**Shot noise of a clean Dirac surface channel: F = 1/3 from two routes**

**1. Model, conventions, result**

Channel: the top surface of Bi2Se3 between two contacts, modelled by one Dirac cone without disorder or interactions. The channel fills 0 < x < L, its width is W along y, and current flows along x.

The surface Hamiltonian is v(σx p_y − σy p_x). The unitary matrix D = diag(1, i) turns σx into σy and σy into −σx, so an equivalent form is

H = v(σx p_x + σy p_y) + potential.

Energies are counted from the Dirac point of the channel, and the Fermi energy is E = 0. Under the contacts the potential is −U, which gives the wave number k = U/(ħv) there. "Heavily doped leads" means k → ∞ at fixed L.

Conventions: e > 0, V > 0, I is the magnitude of the mean current, and S is the one-sided zero-frequency noise density, for which independent transfers of charge e give S = 2eI. The temperature is zero, and the bias is so small that transmission can be taken at E = 0. With t the matrix of transmission amplitudes between flux-normalised lead states, the Landauer-Büttiker formulas are

I = (e²/h) V Tr(tt†),
S = 2eV (e²/h) Tr[tt†(1 − tt†)].

Define G = I/V, σ = GL/W and F = S/(2eI). Then

F = 1 − Tr(tt†)²/Tr(tt†).

Result for W ≫ L:

**σ = e²/(πh), F = 1/3.**

For g identical, uncoupled cones I and S are both multiplied by g. So σ = g e²/(πh), while F stays 1/3. A graphene channel has g = 4 (two spins, two valleys), hence σ = 4e²/(πh).

**2. Route A: transverse modes and a transfer matrix**

*Edges.* Let a term Mσz, with M > 0, open a gap outside 0 < y < W, and let M → ∞ before k → ∞. With m = M/(ħv), the leading equation outside is

(−iσy ∂_y + mσz)ψ = 0.

For y < 0 the decaying solution is e^(my)χ with σxχ = χ. For y > W it is e^(−my)χ with σxχ = −χ. Continuity carries these two conditions to the edges of the strip.

*Separation.* Write ψ = u|+⟩ + w|−⟩, where σx|±⟩ = ±|±⟩ and σz|±⟩ = |∓⟩. The edges demand w = 0 at y = 0 and u = 0 at y = W. At E = 0 the Dirac equation in a region of wave number k reads

∂_x ψ = ikσxψ − iσz ∂_yψ,

with k = 0 in the channel. Set

u = a(x) cos qy, w = b(x) sin qy.

The condition at y = 0 is met, and the one at y = W gives cos qW = 0:

q_n = π(n + 1/2)/W, n = 0, 1, 2, …

The sign of q adds no new mode, since it can be absorbed in b. The amplitudes obey

a′ = ika − iqb,
b′ = iqa − ikb.

The potential depends on x alone, so different n do not mix. The flux through a cross-section is

v∫ψ†σxψ dy = (vW/2)(|a|² − |b|²).

*Channel.* With k = 0 the pair (a, b) obeys (a, b)′ = qσy(a, b). Hence (a, b) at x = L is M_q times (a, b) at x = 0, with

M_q = exp(qLσy) = cosh qL + σy sinh qL.

*Leads.* For q < k let κ = √(k² − q²) and β = (k − κ)/q. The solution proportional to e^(iκx) has (a, b) ∝ (1, β) and carries flux to the right. The one proportional to e^(−iκx) has (a, b) ∝ (β, 1) and carries the same flux to the left. Modes with q > k do not propagate in the leads and carry no incoming current.

*Matching.* The Dirac equation is of first order and the potential steps are finite, so ψ is continuous at x = 0 and x = L. Let P be the matrix with rows (1, β) and (β, 1). For amplitudes of right- and left-movers taken at the interfaces,

(t, 0) = P⁻¹M_qP (1, r).

The determinant of P⁻¹M_qP is 1, so t is the inverse of its lower right element. With 2β/(1 − β²) = q/κ this element is cosh qL + i(q/κ) sinh qL. Thus

T = |t|² = 1/[cosh² qL + (q/κ)² sinh² qL].

For k → ∞ at fixed q, q/κ → 0 and

**T_n = 1/cosh²(q_nL).**

*Sums.* The points s_n = q_nL are the midpoints of cells of width πL/W that cover s > 0. For W/L → ∞ the sums become integrals:

Σ T_n → (W/πL) ∫₀^∞ ds/cosh² s = W/(πL).

With τ = tanh s,

Σ T_n² → (W/πL) ∫₀¹ (1 − τ²) dτ = 2W/(3πL).

Therefore G = (e²/h) W/(πL), σ = e²/(πh), and F = 1 − 2/3 = 1/3.

*Why "pseudo-diffusive".* From T = 1/cosh² s one has |dT/ds| = 2T√(1 − T). The density of transmission eigenvalues is therefore

ρ(T) = (W/πL)/[2T√(1 − T)].

This is Dorokhov's density for a phase-coherent disordered metallic wire, longer than its mean free path and shorter than its localisation length, whose mean conductance is W/(πL) in units of e²/h. Here it arises without scattering by disorder.

*Finite width.* The sums over T_n = 1/cosh²(q_nL), without the step to an integral, give:

| W/L | σ in units of e²/(πh) | F |
|---|---|---|
| 1 | 0.5000 | 0.8415 |
| 2 | 0.9532 | 0.4627 |
| 4 | 0.9998 | 0.3352 |
| 8 | 1.000 | 0.3333 |

Down the table F falls towards 1/3. In the narrowest strip of the table even the lowest mode is mostly reflected, T_0 = 0.159, which puts F nearer to 1.

Both curves are nearly flat beyond W/L = 4, where σ has risen to its wide-channel limit and F has fallen to 1/3. They show σ in units of e²/(πh) and F as functions of W/L, from the same sums over T_n, with E = 0 and k → ∞ in the leads.

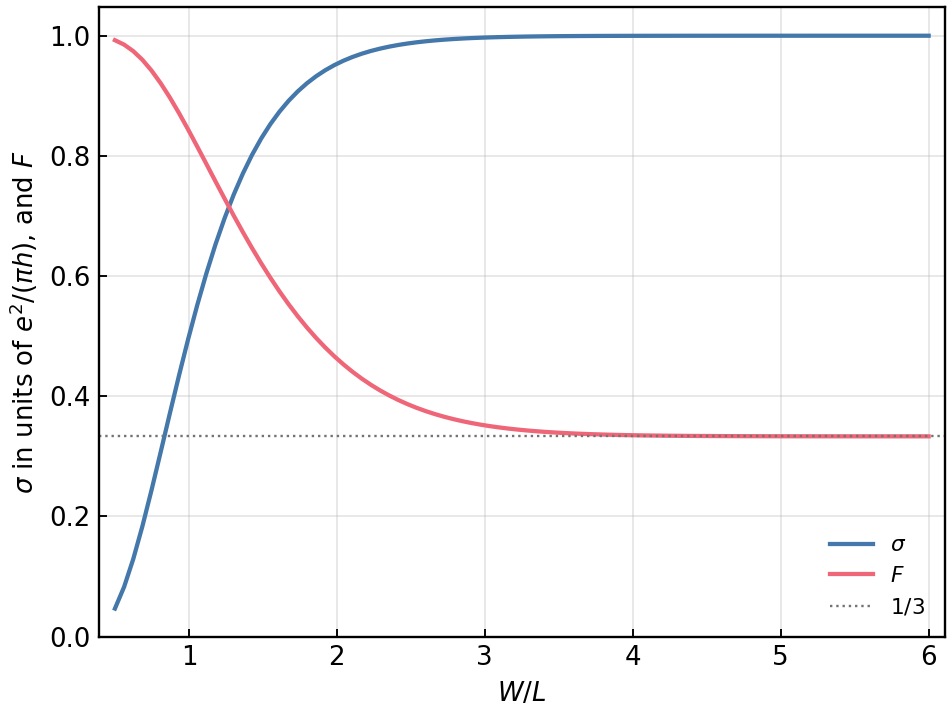

**3. Route B: analytic functions and a kernel in real space**

This route uses no transverse modes. The surface is unbounded along y, and traces are taken per length along y, then multiplied by W.

*Analyticity.* Let ψ = (ψ1, ψ2) in the basis where σz is diagonal, and let z = x + iy. At E = 0 the Dirac equation in the channel splits into

(∂_x + i∂_y)ψ1 = 0,
(∂_x − i∂_y)ψ2 = 0.

So ψ1 = f(z) is analytic in z, and ψ2 = g(z̄) is analytic in z̄ = x − iy.

*Lead conditions.* For k → ∞ the lead equation reduces to ∂_xψ = ikσxψ for any fixed smooth profile in y. Right-movers have σx = 1 and left-movers σx = −1, with amplitudes

A = (ψ1 + ψ2)/√2,
B = (ψ1 − ψ2)/√2.

The flux density is v(|A|² − |B|²), so A(y) is a flux-normalised amplitude up to one common constant. Send in a wave from the left, concentrated at y = 0 as the limit of smooth profiles:

A(0, y) = δ(y), B(L, y) = 0.

*Reflection of the domain.* The condition at x = L says f(L + iy) = g(L − iy). Hence g(z̄) = f(2L − z̄), which extends f to the strip 0 < Re z < 2L. The condition at x = 0 becomes

f(iy) + f(2L + iy) = √2 δ(y),

with both boundary values approached from inside the strip.

*Solution.* Away from y = 0, f changes sign under z → z + 2L. Try

f(z) = C/sin(πz/2L).

Near y = 0 the two boundary values, taken at distance ε from the boundaries, add up to

C(2L/π)[1/(ε + iy) + 1/(ε − iy)] = C(2L/π) · 2ε/(ε² + y²) → 4LC δ(y).

So C = √2/(4L).

The solution is unique among those that decay for |y| → ∞. The difference of two solutions has no source, continues to an entire function that changes sign under z → z + 2L, and is bounded. By Liouville's theorem it is constant, and the sign change makes it zero.

*Transmission kernel.* At x = L one has ψ1 = ψ2 = f(L + iy), and the outgoing amplitude is √2 f(L + iy). A wave that enters at y′ leaves at y with amplitude t(y − y′), where

**t(y) = 1/[2L cosh(πy/2L)].**

*First moment.* The kernel is real and even, so the kernel of tt† is the convolution

K(y) = ∫ t(y − y′) t(y′) dy′.

Use η = πy/2L and the identity

1/[cosh s cosh(s − η)] = [tanh s − tanh(s − η)]/sinh η.

The integral of the bracket over all s is 2η. Hence

K(y) = (1/4L²)(2L/π)(2η/sinh η) = (1/πL) η/sinh η.

At y = 0 the last factor tends to 1, so

Tr(tt†) = W K(0) = W/(πL).

*Second moment.* K is also real and even, so

Tr(tt†)² = W ∫ K(y)² dy = W (1/πL)² (2L/π) ∫ η²/sinh² η dη,

with integrals over the whole line. For the last one, integrate by parts on η > 0 with −(coth η − 1) as the antiderivative of 1/sinh² η. The boundary terms vanish, and

∫₀^∞ η²/sinh² η dη = 4 ∫₀^∞ η dη/(e^(2η) − 1) = π²/6.

The whole line gives π²/3. Therefore

Tr(tt†)² = 2W/(3πL).

The ratio of the two moments is 2/3. Again σ = e²/(πh) and **F = 1/3**.

**4. Numbers for a model channel**

Assumed parameters: L = 100 nm, W = 800 nm, v = 5 × 10⁵ m/s, V = 0.2 mV and U = 0.15 eV.

The compiled bulk gap of Bi2Se3 is 0.3 eV (Sudong Park 2016). U is smaller than this gap, so there is room to place both the Dirac point and the Fermi level of the leads, which lies U above the local Dirac point, inside it. The model assumes this placement.

- Lead doping: kL = 45.6. With this finite k, the sum over all propagating lead modes, using the formula with q/κ, gives F = 0.33324. It lies within one hundredth of the limiting value.
- Bias: the ratio eV/(ħv/L), treated as small, is 0.0608.
- Conductance in the limit: G = (e²/h)W/(πL) = 98.7 μS.
- Current: I = GV = 19.7 nA.
- Noise: S = 2eI/3 = 2.11 × 10⁻²⁷ A²/Hz.

**5. What each route assumes**

*Both routes*
- A single linear cone at its Dirac point, without disorder or interactions.
- Zero temperature, zero frequency, and a bias window over which transmission is constant.
- Abrupt potential steps at x = 0 and x = L, and k → ∞ in the leads for the limiting result.
- The Landauer-Büttiker formulas for I and S. The routes differ in how they obtain tt† and its traces.

*Route A*
- Mass terms of equal sign and infinite size at the two edges. They fix the offset 1/2 in q_n.
- A potential independent of y, so that modes do not mix.
- W ≫ L is used in one step, the passage from sum to integral. Before that step the formulas hold for any W/L.
- E = 0 is not needed for the separation: a nonzero E puts E/(ħv) in place of k = 0 in the channel, and the equations for a and b keep their form.

*Route B*
- No edges: translation symmetry along y, with traces per length. It therefore gives the limit W ≫ L and no finite-width values.
- E = 0 is essential. A nonzero E couples ψ1 to ψ2, and neither component is then analytic.
- Decay of the solution for |y| → ∞, which makes the kernel unique.